# Reading shear-thinning from the pressure in an oxide

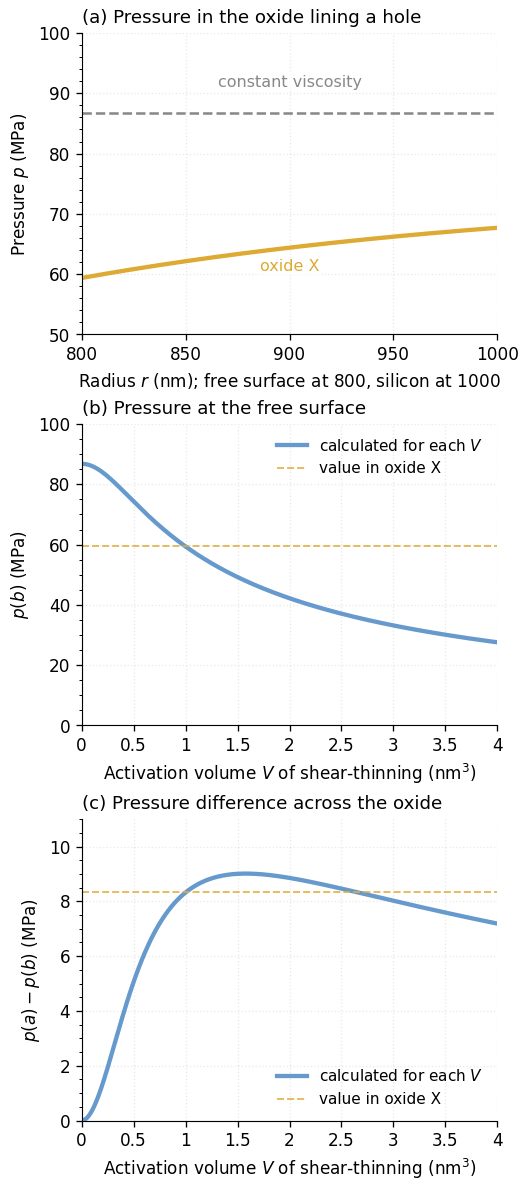

Compare a Newtonian liquid with oxide X, a model oxide growing at 1373 K on the wall of a long, round hole in silicon. Both are incompressible and are pushed inwards at the same speeds, set by oxide growth. In both, the oxide is in mean compression.

What changes is the pressure profile. With constant viscosity, the viscous forces balance among themselves, leaving the flat grey line in (a). Oxide X thins most where shear is fastest, at the free surface. This viscosity gradient tilts the yellow curve.

The tilt holds a clue to the activation volume $V$: thinning sets in around a shear stress $2kT/V$, where $k$ is Boltzmann's constant and $T$ the temperature. Take the pressure rise from free surface to silicon in (a) to panel (c), where $a$ and $b$ are the silicon and free-surface radii. Two values of $V$ fit: small $V$ barely disturbs the viscosity, while large $V$ lowers all the stresses, and their differences with them.

Panel (b) decides. The larger candidate would put the surface pressure below 40 MPa, far under the yellow curve's left end. The other crossing gives oxide X's $V$, provided that its growth rate and low-stress viscosity are known.